# Minimum taper for closing a through-silicon via from the floor upward

## Statement

A round via has depth $L$, mouth radius $R_m$ and floor radius $R_f=R_m-L\tan\alpha$, with $0<R_f\le R_m<L$. The wall is straight, and $\alpha$ is the angle between the wall and the via axis. Depth $z$ is counted downward from the mouth, and $\zeta=z/L$.

The film grows on the wall at a rate that is constant in time and falls linearly with depth:

$$v(\zeta)=v_m\,[1-(1-S)\zeta],\qquad 0<S<1 .$$

The step coverage $S$ is thus the growth rate at the floor divided by that at the mouth. For nearly vertical walls, the via closes progressively from the floor to the mouth, without pinch-off, if and only if

$$\boxed{\;\frac{R_f}{R_m}<S\quad\Longleftrightarrow\quad \tan\alpha>\frac{R_m(1-S)}{L}\;}$$

At equality all depths close at the same moment. If $R_f/R_m>S$, the mouth closes first and seals a void.

**Polysilicon fill of a 3 × 60 µm via.** The first figure is the mouth diameter and the second the depth. With $S$ = 0.95, the threshold is $\tan\alpha$ = 0.00125, or $\alpha$ = 0.0716 degrees. The floor diameter must be smaller than 2.85 µm, which is 150 nm less than the mouth diameter.

## Premises

1. **Nearly vertical wall.** A surface with local radius $r(z,t)$ that grows along its normal at rate $v$ moves radially at $v\sqrt{1+(\partial r/\partial z)^2}$. The square root is set to 1, so that $\partial r/\partial t=-v$.
2. **Fixed rates.** The rate at a given depth does not change while that depth is connected to the mouth. Growth stops in any space that is cut off from the mouth.
3. **Floor film.** The film on the floor rises at the local rate $v$.
4. **Extent.** The fill is followed up to the original plane of the mouth.

## Smallest model: two rings

An order of closure needs at least two closing times. The smallest model therefore has two rings, one at the mouth and one at the floor. Their open radii are

$$r_m(t)=R_m-v_mt,\qquad r_f(t)=R_f-Sv_mt .$$

The closing time of a ring is the time at which its radius reaches zero if growth is not interrupted:

$$t_m=\frac{R_m}{v_m},\qquad t_f=\frac{R_f}{Sv_m},\qquad \frac{t_f}{t_m}=\frac{R_f/R_m}{S}.$$

The floor ring closes first exactly when $R_f/R_m<S$. Inserting $R_f=R_m-L\tan\alpha$ gives

$$1-\frac{L\tan\alpha}{R_m}<S ,$$

and solving for $\tan\alpha$ gives the second form of the criterion.

The two rings also show what the taper has to do. Up to the closing of the mouth, the mouth ring loses the radius $R_m$, while the floor ring would lose $SR_m$ if it stayed open. The floor ring must therefore start narrower by more than the difference, $R_m(1-S)$. Spread over the depth $L$, this difference is the minimum taper.

## Proof for all depths

Write $\rho=R_f/R_m$. The initial radius at depth $\zeta$ is $R(\zeta)=R_m[1-(1-\rho)\zeta]$, and the closing time there, again for uninterrupted growth, is

$$t(\zeta)=\frac{R(\zeta)}{v(\zeta)}=\frac{R_m}{v_m}\,\frac{1-(1-\rho)\zeta}{1-(1-S)\zeta}.$$

Both numerator and denominator interpolate linearly between their end values. The closing time is therefore a weighted mean of the two ring times:

$$t(\zeta)=t_m+(t_f-t_m)\,w(\zeta),\qquad w(\zeta)=\frac{S\zeta}{1-(1-S)\zeta}.$$

The weight runs from $w(0)=0$ to $w(1)=1$, and it increases throughout because

$$\frac{dw}{d\zeta}=\frac{S}{[1-(1-S)\zeta]^2}>0 .$$

The sign of $t_f-t_m$ thus fixes the order at every depth. There are three cases.

**$\rho<S$.** Here $t_f<t_m$, and $t(\zeta)$ falls with depth. At a time between $t_f$ and $t_m$, the wall films have met below a depth $z_c$ and are still apart above it. Setting $R(\zeta)=v(\zeta)t$ gives

$$\frac{z_c}{L}=\frac{1-\tau}{(1-\rho)-(1-S)\tau},\qquad \tau=\frac{v_mt}{R_m}.$$

This depth moves from $L$ at $t_f$ to zero at $t_m$. The open space above it stays connected to the mouth. The floor film can fill the lower end of this space, but it cannot cut the space in two. No void is sealed.

**$\rho=S$.** Here $t(\zeta)=t_m$ at every depth, so the wall films meet everywhere at once.

**$\rho>S$.** Here $t(\zeta)>t_m$ at every depth below the mouth, so the mouth closes first. At $t_m$ the wall films leave an open core of radius

$$r(z,t_m)=R_m(\rho-S)\,\frac{z}{L}.$$

The floor film rises no faster than $v_m$, so its height at $t_m$ is at most $v_mt_m=R_m$. Since $R_m<L$, part of the core remains above the floor film, and the closed mouth seals it. This proves that the condition is necessary as well as sufficient.

## Numbers for the via

The mouth growth rate is assumed to be $v_m$ = 0.2 nm/s. The criterion does not contain this rate, which sets the time scale alone. The table compares a straight via, the threshold via and a tapered via with a floor diameter of 2.76 µm. The closing times at the mouth and floor come from the two rings, and the time at half depth comes from the continuous wall. All are times for uninterrupted growth. Where the time is later than $t_m$, the wall films never meet, because growth there stops when the mouth closes.

| Via | Floor diameter (µm) | $R_f/R_m$ | Closing time at mouth, $t_m$ (s) | Closing time at half depth (s) | Closing time at floor, $t_f$ (s) |
|---|---|---|---|---|---|
| Straight | 3 | 1 | 7500 | 7692 | 7895 |
| Threshold | 2.85 | 0.950 | 7500 | 7500 | 7500 |
| Tapered | 2.76 | 0.920 | 7500 | 7385 | 7263 |

In the straight via the mouth closes first. At that moment the core at half depth still has a diameter of 75 nm, and it is sealed as part of a void.

The tapered via has $\tan\alpha$ = 0.00200, which exceeds the threshold. Its floor closes 237 s before its mouth. At 7400 s the wall films have met from the floor up to a depth of 26.1 µm below the mouth.

The closing time falls with depth only in the tapered via; it rises in the straight via and is the same at every depth in the threshold via. The curves show this time for uninterrupted growth on the continuous wall, with the mouth diameter of 3 µm, the depth $L$ = 60 µm, $S$ = 0.95 and $v_m$ = 0.2 nm/s held fixed.

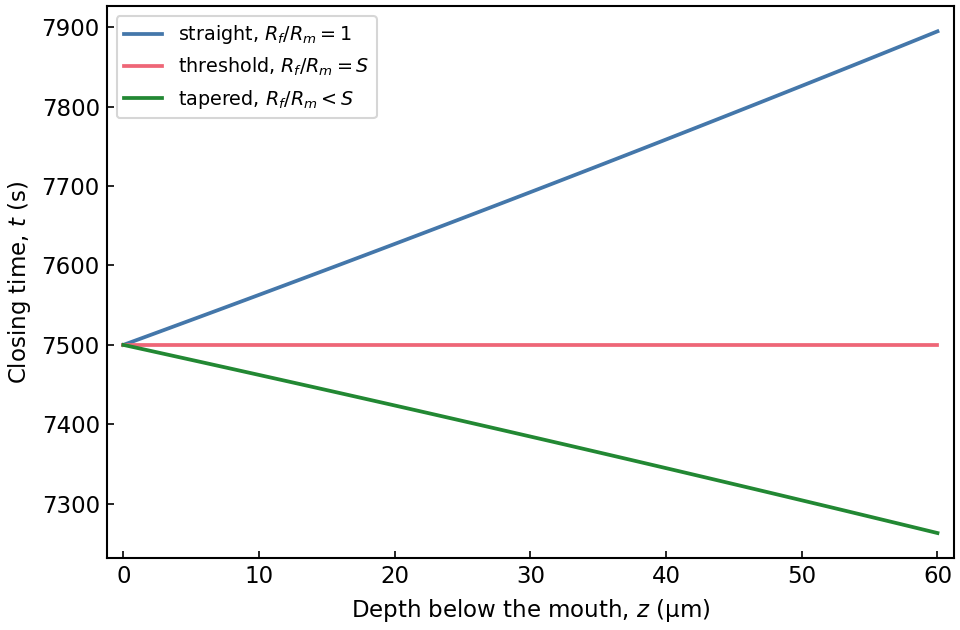

The first premise can be checked on this solution. The wall slope is

$$\frac{\partial r}{\partial z}=-\tan\alpha+\frac{(1-S)v_mt}{L}.$$

In the tapered via it runs from $-\tan\alpha$ at the start to $-R_m(S-\rho)/L$ at $t_m$, so its magnitude never exceeds $\tan\alpha$. Evaluated on this solution, the square root that was set to 1 exceeds 1 by at most 2.00 × 10⁻⁶.

## Comparison with the general statement

For any smooth, positive profiles $R(z)$ and $v(z)$, the closing time $t=R/v$ obeys

$$\frac{1}{t}\frac{dt}{dz}=\frac{1}{R}\frac{dR}{dz}-\frac{1}{v}\frac{dv}{dz}.$$

Closure runs upward without a sealed void if $t$ falls with depth, which holds when the radius shrinks by a larger fraction per unit depth than the growth rate does. Integrating this local condition from mouth to floor gives $\ln(R_f/R_m)<\ln S$, the two-ring criterion. The two rings thus test the integrated condition. For a linear radius and a linear rate, the weighted mean shows that this one test settles every depth.

A curved rate profile with the same end values shows why the linear premise is needed. Take

$$v(\zeta)=v_m\,[1-(1-S)\,\zeta(2-\zeta)] ,$$

which again gives $v_m$ at the mouth and $Sv_m$ at the floor, but falls faster near the mouth. With $a=1-\rho$ and $b=1-S$, the derivative of the closing time is

$$\frac{dt}{d\zeta}=\frac{R_m}{v_m}\,\frac{2b-a-b\zeta(2-a\zeta)}{[1-b\zeta(2-\zeta)]^2}.$$

Since $a\zeta<1$, the last term in the numerator is negative for $\zeta>0$. If $a\ge2b$, the closing time therefore falls with depth, and the via closes upward. If $b<a<2b$, the floor still closes before the mouth, but at $t_m$ the core is open for

$$0<\zeta<2-\frac{a}{b}.$$

This follows from $R(\zeta)>v(\zeta)t_m$, which reduces to $a\zeta<b\zeta(2-\zeta)$. For this profile the taper must satisfy

$$\tan\alpha\ge\frac{2R_m(1-S)}{L},$$

twice the threshold of the linear profile.

The tapered via of the table lies between the two thresholds. With the curved profile its two rings close at the same times as before, yet the depth of 12 µm would need 7515 s to close, longer than the mouth stays open. The wall films then leave a sealed void that reaches from the mouth to a depth of 24 µm. The same via with the linear profile closes without a void.